# Flattening length set by pad compliance

A polishing pad presses harder on the high parts of a wafer than on the low parts, so the high parts lose material faster. The **flattening length** $\Lambda$ is the mean thickness that must be removed for the height error to fall by a factor $e$. The problems below derive

$$\Lambda=\frac{p_0}{k_p}\ \text{(Winkler pad)},\qquad \Lambda=\frac{2p_0}{E^*q}\ \text{(thick elastic pad)},$$

and apply the second form to a silicon wafer.

**Conventions**

- $h(x,t)$ is the height of the polished face above the rigid holder, positive towards the pad. Its slopes are small.
- $p$ is the contact pressure, positive in compression. Its mean over the face, $p_0$, is kept constant by the load.
- $k_p$ is pad stiffness per area (pressure per compression).
- $E^*=E/(1-\nu^2)$ is the plane-strain modulus of a pad with Young's modulus $E$ and Poisson ratio $\nu$.
- A ripple $a\cos qx$ has amplitude $a$, peak-to-valley height $2a$ and wavelength $\lambda=2\pi/q$.
- The wafer is rigidly held: it neither bends nor tilts, but moves along its normal until the load is balanced.
- The pad responds elastically and without delay. Friction is left out of its deformation.

## Problem 1: From pressure to height error

Preston's law gives the local removal rate as $KpV$, with a constant coefficient $K$ and a sliding speed $V$ that is the same over the whole face. Find how the height error changes per unit of mean removal.

### Solution

The face recedes at the rate

$$\frac{\partial h}{\partial t}=-KVp .$$

Averaging over the face gives the growth of the mean removed thickness $r$:

$$\frac{dr}{dt}=KVp_0 .$$

Define the height error as $\eta=h-\langle h\rangle$, where the brackets denote the mean over the face. Subtracting the averaged equation from the local one leaves

$$\frac{\partial\eta}{\partial t}=-KV(p-p_0).$$

Dividing by $dr/dt$ removes both $K$ and $V$:

$$\boxed{\frac{\partial\eta}{\partial r}=-\frac{p-p_0}{p_0}}$$

What remains is to find the excess pressure $p-p_0$ that a given height error produces. That is a property of the pad.

## Problem 2: The Winkler pad

A Winkler pad is a bed of independent springs: the pressure at a point is $k_p$ times the compression at that point. Find $\eta(r)$ and the condition for full contact.

### Solution

Let the holder position contribute a compression $d$, equal at all points. The local compression is then $d+h$, and in full contact

$$p=k_p(d+h),\qquad p_0=k_p(d+\langle h\rangle).$$

The difference is $p-p_0=k_p\eta$. The holder position has dropped out. With Problem 1,

$$\frac{\partial\eta}{\partial r}=-\frac{k_p}{p_0}\,\eta
\quad\Rightarrow\quad
\eta(x,r)=\eta(x,0)\,e^{-r/\Lambda},\qquad \boxed{\Lambda=\frac{p_0}{k_p}}$$

The exponential factor does not depend on $x$, so the profile shrinks without changing shape.

Full contact means $p\ge0$ everywhere, or $\eta\ge-p_0/k_p=-\Lambda$. The deepest valley may therefore lie at most $\Lambda$ below the mean height. Since $|\eta|$ decreases at every point, a face that starts in full contact stays in full contact.

Note that $\Lambda$ is also the mean compression of the pad, because $p_0=k_p\Lambda$.

## Problem 3: An elastic pad under a pressure ripple

In a continuous pad, neighbouring points are coupled. Take a homogeneous, isotropic, linearly elastic layer in $0\le z\le H$, resting on a flat rigid base on which it slides without friction. A pressure ripple $P\cos qx$ acts on the top face. Find the indentation of the top face in plane strain.

### Solution

By linearity the mean pressure can be treated separately: it adds a uniform compression and no ripple. For the ripple part, write the stresses (tension positive) with an Airy function $\varphi$:

$$\sigma_{zz}=\frac{\partial^2\varphi}{\partial x^2},\qquad
\sigma_{xx}=\frac{\partial^2\varphi}{\partial z^2},\qquad
\sigma_{xz}=-\frac{\partial^2\varphi}{\partial x\,\partial z}.$$

The function

$$\varphi=\left(A\cosh qz+B\,qz\sinh qz\right)\cos qx$$

satisfies the biharmonic equation. It is even in $z$, so the shear stress and the vertical displacement $w$ are odd in $z$ and vanish at $z=0$, as the base requires.

**Top face.** Let $\alpha=qH$. Zero shear stress at $z=H$ requires

$$A\sinh\alpha+B(\sinh\alpha+\alpha\cosh\alpha)=0 .$$

The normal stress there must be $-P\cos qx$, which requires

$$q^2(A\cosh\alpha+B\alpha\sinh\alpha)=P .$$

Eliminating $A$ and using $\cosh^2\alpha-\sinh^2\alpha=1$ gives

$$B=-\frac{P}{q^2}\,\frac{\sinh\alpha}{\sinh\alpha\cosh\alpha+\alpha}.$$

**Displacement.** In plane strain

$$\frac{\partial w}{\partial z}=\frac{1}{E^*}\left(\sigma_{zz}-\frac{\nu}{1-\nu}\sigma_{xx}\right).$$

Integrate from $0$ to $H$. The $\sigma_{xx}$ term gives the difference of $\partial\varphi/\partial z$ between the two faces. This derivative is zero at $z=0$ by symmetry and zero at $z=H$ by the shear condition, so the term vanishes. The other term gives

$$\int_0^H\sigma_{zz}\,dz=-q\left[A\sinh\alpha+B(\alpha\cosh\alpha-\sinh\alpha)\right]\cos qx=2qB\sinh\alpha\,\cos qx .$$

The indentation $u=-w(H)$ is therefore

$$\boxed{u=\frac{2P}{E^*q}\,G(\alpha)\cos qx,\qquad G(\alpha)=\frac{\sinh^2\alpha}{\sinh\alpha\cosh\alpha+\alpha}}$$

## Problem 4: Thick and thin limits

Define the ripple stiffness $s(q)$ as pressure amplitude divided by indentation amplitude. Find it for $qH\to\infty$ and for $qH\to0$.

### Solution

From Problem 3,

$$s(q)=\frac{E^*q}{2\,G(qH)} .$$

**Thick pad.** Dividing numerator and denominator of $G$ by $\sinh^2\alpha$ gives

$$G=\frac{1}{\coth\alpha+\alpha/\sinh^2\alpha}\to1,\qquad \boxed{s=\frac{E^*q}{2}}$$

**Thin pad.** For small $\alpha$ the numerator tends to $\alpha^2$ and the denominator to $2\alpha$, so $G\to\alpha/2$ and

$$s\to\frac{E^*}{H}.$$

This stiffness does not depend on $q$. The thin layer on a sliding base is a Winkler pad with $k_p=E^*/H$.

**Check of the thick limit.** Boussinesq's solution for a normal point force $f$ on an elastic half-space gives the surface displacement $f/(\pi E^*\rho)$ at distance $\rho$. Summing over the pressure ripple gives the indentation below a crest:

$$u(0)=\frac{P}{\pi E^*}\int_0^\infty d\rho\int_0^{2\pi}d\theta\,\cos(q\rho\cos\theta)
=\frac{2P}{E^*}\int_0^\infty J_0(q\rho)\,d\rho=\frac{2P}{E^*q}.$$

The factor 2 is confirmed by a route that uses no Airy function.

## Problem 5: Flattening length on an elastic pad

A wafer carries the ripple $\eta=a\cos qx$. Find its flattening length, the condition for full contact and the time needed for a reduction by a factor $e$. Treat the ripple as endless, which leaves out the wafer edge.

### Solution

In full contact the pad follows the wafer face, so the indentation ripple equals the height ripple. The excess pressure is then

$$p-p_0=s(q)\,a\cos qx .$$

The pad is the same at every position along its surface, so this relation continues to hold while the wafer slides. Problem 1 gives

$$\frac{da}{dr}=-\frac{s(q)}{p_0}\,a
\quad\Rightarrow\quad a(r)=a(0)\,e^{-r/\Lambda},\qquad \Lambda=\frac{p_0}{s(q)} .$$

For the thick pad,

$$\boxed{\Lambda=\frac{2p_0}{E^*q}=\frac{p_0\lambda}{\pi E^*}}$$

Doubling the wavelength doubles the material that must be removed.

**Full contact.** The lowest pressure is $p_0-s(q)a$, in the valleys. It is non-negative when

$$a\le\Lambda .$$

Because $a$ decreases, it is enough to check this at the start.

**Time.** The mean removal rate is $KVp_0$, so the reduction by a factor $e$ takes

$$\tau=\frac{\Lambda}{KVp_0}=\frac{2}{KVE^*q}.$$

The pressure cancels. At fixed $K$, $V$ and $E^*$, a larger load removes more material in the same time but does not flatten the ripple sooner.

## Problem 6: Waviness of 20 mm on a 200 mm silicon wafer

A silicon wafer of diameter 200 mm and thickness 725 µm, with a (001) face, has a ripple of wavelength 20 mm and amplitude 0.5 µm. The amplitude is to be reduced to 0.05 µm at a mean pressure of 20 kPa. The model pad has an assumed plane-strain modulus of 10 MPa and an assumed thickness of 10 mm.

1. Can the silicon be treated as rigid against compression?
2. What are the flattening length and the required removal?
3. Does the pad count as thick?
4. How far can the removal be reduced by lowering the pressure while keeping full contact?

### Solution

**1. Rigidity of the silicon.** Let the back face be fixed to the holder and let lateral strains be zero. A pressure amplitude $P$ then compresses a wafer of thickness $t$ by $Pt/C_{11}$ along the cube axis. With $P=E^*qa/2$, the ratio of this compression to the ripple amplitude is

$$\frac{E^*q\,t}{2C_{11}} .$$

With $C_{11}=$ 165.64 GPa (compiled value, Oses 2018), the ratio is 6.88 × 10⁻⁶. In this estimate the ripple seen by the pad is the ripple of the unloaded face, reduced by that small fraction.

**2. Flattening length and removal.** The diameter holds 10 wavelengths. The wavenumber is $q=$ 0.314 mm⁻¹, and the thick-pad formula gives

$$\Lambda=\frac{2p_0}{E^*q}$$

with the value **12.7 µm**. The starting amplitude is smaller than this, so contact is full from the start and remains so.

The required mean removal follows from the exponential law:

$$r=\Lambda\ln\frac{a(0)}{a(r)} .$$

For a reduction by a factor of 10 it is **29.3 µm**. Over the whole face this is 0.921 cm³ of silicon.

**3. Pad thickness.** Here $qH=$ 3.14 and $G(qH)=$ 0.973. The finite pad thickness therefore changes the flattening length from 12.7 µm to 12.4 µm. The table compares the layer result $2p_0G/(E^*q)$ with its two limits for three wavelengths on the same model pad.

| Wavelength (mm) | Thick-pad limit (µm) | Winkler limit $p_0H/E^*$ (µm) | Layer (µm) |
|---|---|---|---|
| 10 | 6.37 | 20 | 6.37 |
| 20 | 12.7 | 20 | 12.4 |
| 100 | 63.7 | 20 | 19.9 |

In the first row the layer agrees with the thick-pad limit to within 1 percent, and in the last row with the Winkler limit to within 1 percent. The ripple of 20 mm is on the thick-pad side: its layer value is closer to the thick-pad limit than to the Winkler limit.

Wavelength is varied in the figure, which shows the flattening length of the layer and its two limits at fixed $p_0=$ 20 kPa, $E^*=$ 10 MPa and $H=$ 10 mm. The limits cross at $\lambda=\pi H=$ 31.4 mm. The layer curve passes below the crossing, following the thick-pad limit at short wavelengths and levelling off at the Winkler limit at long ones.

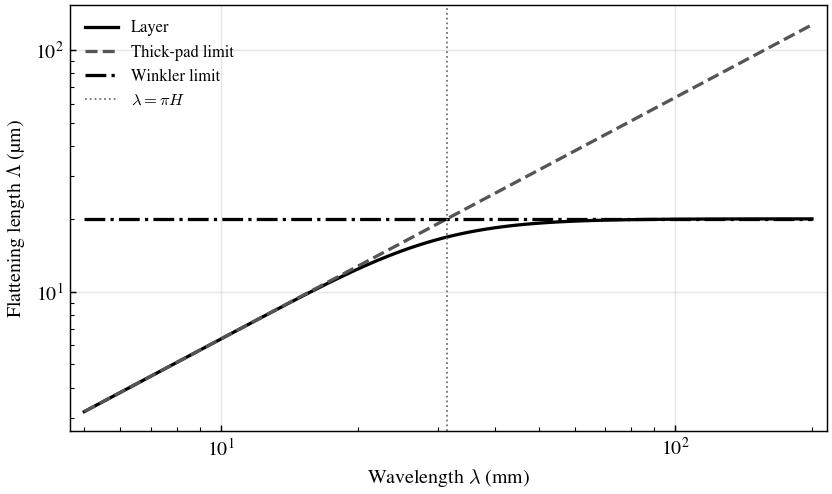

**4. Lower pressure.** Since $\Lambda$ is proportional to $p_0$, a lower pressure saves silicon. If full contact is to be kept from the start, the lowest pressure is the one with $\Lambda=a(0)$, which for the thick pad means

$$p_{\min}=\frac{E^*q\,a(0)}{2},\qquad r_{\min}=a(0)\ln\frac{a(0)}{a(r)} .$$

The values are 0.785 kPa and 1.15 µm. If Preston's law with the same $K$ and the same pad modulus holds down to this pressure, the amplitude target is reached with this smaller removal. By Problem 5 the polishing time at equal speed is unchanged.